# Landau–Placzek ratio

## Statement

Light scattered by a one-component fluid at scattering wavenumber $k$ shows a central Rayleigh line of integrated intensity $I_R$ and two Brillouin lines, of intensity $I_B$ each, at angular frequency shifts $\pm c_sk$. For $k\to0$ at a fixed thermodynamic state,

$$\frac{I_R}{2I_B}=\gamma-1=\frac{\chi_T-\chi_S}{\chi_S}=\frac{T\alpha^2c_s^2}{c_p}. \tag{1}$$

Here $\rho$ is the mass density and $v=1/\rho$. The entropy $s$ and the heat capacities $c_p$ and $c_v$ are taken per unit mass, and $\gamma=c_p/c_v$. The expansion coefficient is $\alpha=v^{-1}(\partial v/\partial T)_p$. The compressibilities $\chi_T$ and $\chi_S$ are $\rho^{-1}\partial\rho/\partial p$ at fixed $T$ and at fixed $s$, and $c_s=(\rho\chi_S)^{-1/2}$ is the adiabatic sound speed.

The premises are these:

- The fluid is in a stable single phase. Its fluctuations are classical and Gaussian, and their free-energy cost is local, with no gradient term.
- The light is scattered once, and the permittivity depends on density alone, so the spectrum is proportional to that of the density fluctuations.
- Fluctuations regress according to linearised hydrodynamics (Onsager's hypothesis), with coefficients independent of frequency and wavenumber.

A model with three amplitudes and no dissipation obeys (1) at every $k$. With heat conduction added, the same model gives

$$\frac{I_R}{2I_B}=\frac{\gamma-1}{1-\gamma(\gamma-3)w^2+\gamma^2w^4}, \tag{2}$$

where $w$ is the half-width of the central line divided by $c_sk$, the intensities are the spectral areas contributed by the central pole and by the pair of shifted poles, and $(\gamma-1)w<1$ is presupposed.

## Proof of the general statement

Take $s$ and $p$ as independent variables. The Maxwell relation $(\partial T/\partial p)_s=(\partial v/\partial s)_p=T\alpha/(\rho c_p)$ gives

$$\delta T=\frac{T}{c_p}\left(\delta s+\frac{\alpha}{\rho}\,\delta p\right),\qquad \frac{\delta\rho}{\rho}=-\rho\,\delta v=\chi_S\,\delta p-\frac{T\alpha}{c_p}\,\delta s. \tag{3}$$

Setting first $\delta T=0$ and then $\delta\rho=0$ in (3) yields

$$\chi_T-\chi_S=\frac{T\alpha^2}{\rho c_p},\qquad \gamma=1+\frac{T\alpha^2}{\rho c_p\chi_S}=\frac{\chi_T}{\chi_S}. \tag{4}$$

The three thermodynamic expressions in (1) are therefore equal.

By Einstein's fluctuation formula, a portion of fluid of fixed mass and mean volume $V$ fluctuates with probability proportional to $\exp[-\rho V(\delta T\,\delta s-\delta p\,\delta v)/2k_BT]$. On inserting (3) the cross terms cancel:

$$\delta T\,\delta s-\delta p\,\delta v=\frac{T}{c_p}\,\delta s^2+\frac{\chi_S}{\rho}\,\delta p^2 .$$

Entropy and pressure thus fluctuate independently, with $\langle\delta s^2\rangle=k_Bc_p/(\rho V)$ and $\langle\delta p^2\rangle=k_BT/(\chi_SV)$. The density variance splits into an entropy part and a pressure part, in that order:

$$\frac{\langle\delta\rho^2\rangle}{\rho^2}=\frac{k_BT}{V}(\chi_T-\chi_S)+\frac{k_BT}{V}\chi_S. \tag{5}$$

Viscosity and heat conduction enter the hydrodynamic equations with rates proportional to $k^2$, which vanish relative to $c_sk$ as $k\to0$. In this limit the entropy part is stationary over a sound period and forms the central line. The pressure part oscillates at $c_sk$ and is shared equally by the two shifted lines. The quotient of the two terms in (5) is (1).

## The three-mode model

Three lines require three eigenvalues, so a linear model needs at least three amplitudes. Take one standing wave, with $\delta s$ and $\delta p$ proportional to $\cos kx$ and the longitudinal velocity $u$ proportional to $\sin kx$. The model fluid has thermal conductivity $\lambda$ and zero viscosity:

$$\partial_t\delta\rho=-\rho\,\partial_xu,\qquad \rho\,\partial_tu=-\partial_x\delta p,\qquad \rho T\,\partial_t\delta s=\lambda\,\partial_x^2\delta T .$$

The squared sine and cosine average to $1/2$ over the volume $V$. The amplitudes of $\delta s$, $\delta p$ and $u$ therefore have the variances $2k_Bc_p/(\rho V)$, $2k_BT/(\chi_SV)$ and, by equipartition, $2k_BT/(\rho V)$. Dividing each amplitude by its standard deviation gives independent variables $y_1,y_2,y_3$ of unit variance. Define

$$\tau=c_skt,\qquad b=\alpha c_s\sqrt{T/c_p},\qquad \varepsilon=\frac{\lambda k}{\rho c_pc_s},$$

so that $b^2=\gamma-1$ by (4). According to (3), $\delta T\propto y_1+by_2$ and $\delta\rho\propto y_2-by_1$. The equations of motion become

$$\frac{d\mathbf y}{d\tau}=M\mathbf y,\qquad M=\begin{pmatrix}-\varepsilon&-\varepsilon b&0\\-\varepsilon b&-\varepsilon b^2&-1\\0&1&0\end{pmatrix}.$$

With the unit vector $\mathbf n=(-b,1,0)^{\mathsf T}/\sqrt\gamma$, the normalised density correlation is $F(\tau)=\mathbf n^{\mathsf T}e^{M|\tau|}\mathbf n$. Its Fourier transform is the spectrum.

### Without conduction

For $\varepsilon=0$, $y_1$ is constant and $(y_2,y_3)$ rotates at unit rate. Hence

$$F(\tau)=\frac{\gamma-1}{\gamma}+\frac{1}{\gamma}\cos\tau .$$

The spectrum consists of a sharp central line of weight $(\gamma-1)/\gamma$ and sharp lines at $\pm c_sk$ of weight $1/(2\gamma)$ each. These are the shares found in (5), and their ratio is (1).

### With conduction

The Laplace transform of $F$ is

$$\mathbf n^{\mathsf T}(z-M)^{-1}\mathbf n=\frac{N(z)}{P(z)}=\frac{z^2+\gamma\varepsilon z+1-1/\gamma}{z^3+\gamma\varepsilon z^2+z+\varepsilon}.$$

Let $z=-w$ be a real root of $P$. Solving $P(-w)=0$ for $\varepsilon$ puts the solution in closed form with $w$ as parameter:

$$\varepsilon=\frac{w(1+w^2)}{1+\gamma w^2},\qquad P(z)=(z+w)\left[z^2+\frac{(\gamma-1)w\,z+1+w^2}{1+\gamma w^2}\right]. \tag{6}$$

For $(\gamma-1)w<1$ the bracket has a complex conjugate pair of roots. In the limit of weak damping, $w\to0$, they tend to $\pm i$ and give the sharp Brillouin doublet. Define $I_R$ and $2I_B$ as the spectral areas contributed by the real pole and by the pair. The real pole contributes $Ae^{-w|\tau|}$ to $F$, with the residue

$$A=\frac{N(-w)}{P'(-w)}=\frac{\gamma-1}{\gamma\,[1+(3-\gamma)w^2+\gamma w^4]} .$$

Since $F(0)=1$, the pair has area $1-A$. The quotient $A/(1-A)$ is (2). The denominator of (2) equals $1-(\gamma-1)^2w^2+(\gamma+1)w^2+\gamma^2w^4$, which is positive for $(\gamma-1)w<1$, so the pair's area is positive in this range.

Equation (6) implies $\varepsilon\le w\le\gamma\varepsilon$, so $w$ vanishes with $k$ and (2) tends to (1). The leading relative correction is $\gamma(\gamma-3)\varepsilon^2$, of second order in $k$.

## Numbers near a critical point

Take a van der Waals fluid with the molecular mass of ethane, rounded to $m$ = 30 amu. Its assumed parameters are a critical temperature $T_c$ = 300 K, a critical pressure $p_c$ = 5 MPa, a constant $c_v=fk_B/m$ with $f$ = 5, and a constant $\lambda$ = 0.05 W/(m K). The results below are those of this model, not measured properties of ethane.

With $\rho_r=\rho/\rho_c$ and $T_r=T/T_c$, the equation of state is

$$\frac{p}{p_c}=\frac{8T_r\rho_r}{3-\rho_r}-3\rho_r^2,\qquad \rho_c=\frac{8mp_c}{3k_BT_c},$$

which gives $\rho_c$ = 160 kg/m³. On the critical isochore, at $\theta=T_r-1>0$, differentiation gives

$$\chi_T=\frac{1}{6p_c\theta},\qquad \alpha=\frac{2}{3T_c\theta}.$$

From (4), $c_p-c_v=T\alpha^2/(\rho\chi_T)=(k_B/m)(1+\theta)/\theta$. Therefore

$$\gamma-1=\frac{1+\theta}{f\theta},\qquad \chi_S=\frac{f}{6p_c[1+(f+1)\theta]},\qquad c_s^2=\frac{9k_BT_c}{4m}\,\frac{1+(f+1)\theta}{f}.$$

The table is for $k$ = 0.02 nm⁻¹, with $w$ found from (6).

| Quantity | $\theta$ = 0.1 | $\theta$ = 0.01 | $\theta$ = 0.001 |
|---|---|---|---|
| $\chi_T$ (MPa⁻¹) | 0.333 | 3.33 | 33.3 |
| $\chi_S$ (MPa⁻¹) | 0.104 | 0.157 | 0.166 |
| $c_s$ (m/s) | 245 | 199 | 194 |
| Sound frequency $c_sk/2\pi$ (MHz) | 779 | 634 | 618 |
| Central half-width $wc_sk/2\pi$ (MHz) | 4.48 | 0.676 | 0.0712 |
| General ratio (1) | 2.20000 | 20.2000 | 200.200 |
| Ratio (2) with conduction | 2.20005 | 20.2089 | 200.306 |
| Relative excess of (2) over (1) | 2.1 × 10⁻⁵ | 4.4 × 10⁻⁴ | 5.3 × 10⁻⁴ |

In the middle column $\alpha$ = 0.222 K⁻¹ and $c_p$ = 2.94 × 10⁴ J/(kg K). The last form of (1) then gives $T\alpha^2c_s^2/c_p$ = 20.2, equal to $\gamma-1$.

As $\theta\to0$, $\chi_S$ stays finite while $\chi_T$ grows as $1/\theta$. By (5), the divergence of the ratio as $1/(f\theta)$ comes from the central line, while the doublet keeps a finite intensity.

The product $\gamma\varepsilon=\lambda k/(\rho c_vc_s)$ also stays finite in this model and tends to $\eta$ = 0.0233. For $\gamma\to\infty$, (6) gives $\gamma w\to\eta$, and the denominator of (2) tends to $1-\eta^2$. At this wavenumber the relative excess of the model's ratio over the Landau–Placzek value thus approaches $\eta^2/(1-\eta^2)$ = 5.4 × 10⁻⁴ at the critical point.

The plot below shows this relative excess along the critical isochore, for $k$ = 0.02 nm⁻¹ and for half that wavenumber, with the fluid's parameters unchanged. As the leading correction $\gamma(\gamma-3)\varepsilon^2$ predicts, the excess changes sign close to $\gamma=3$, that is, $\theta$ = 0.11, and falls to about a quarter when $k$ is halved. It levels off as $\theta\to0$, so (1) remains accurate in this model even though the ratio itself diverges.

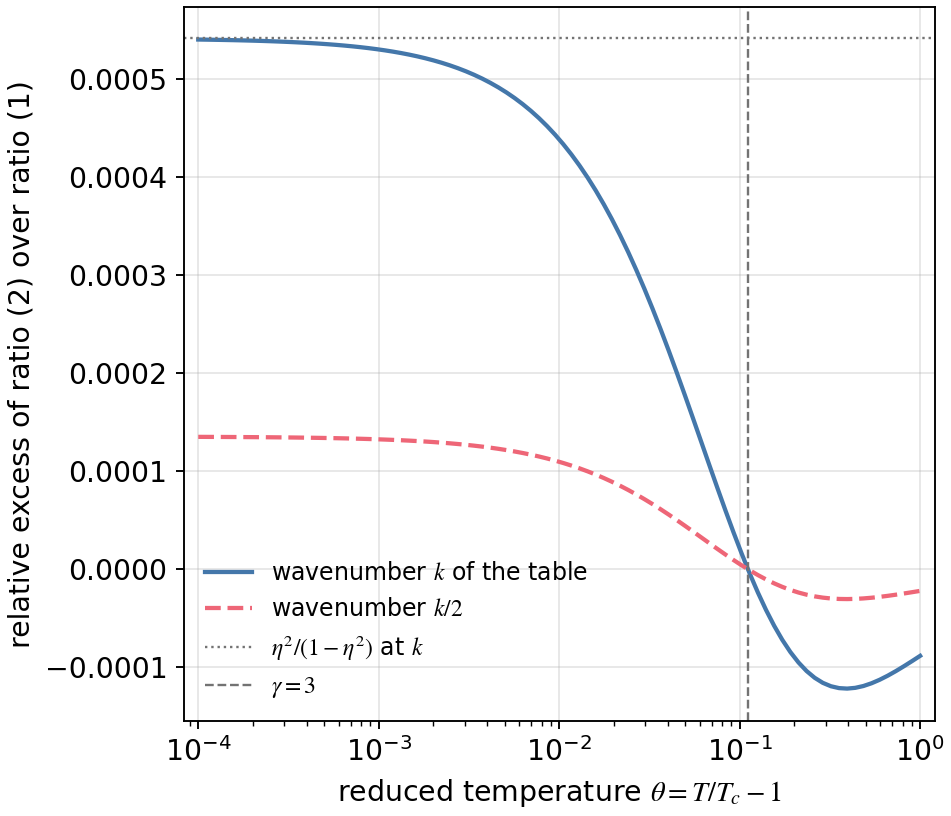

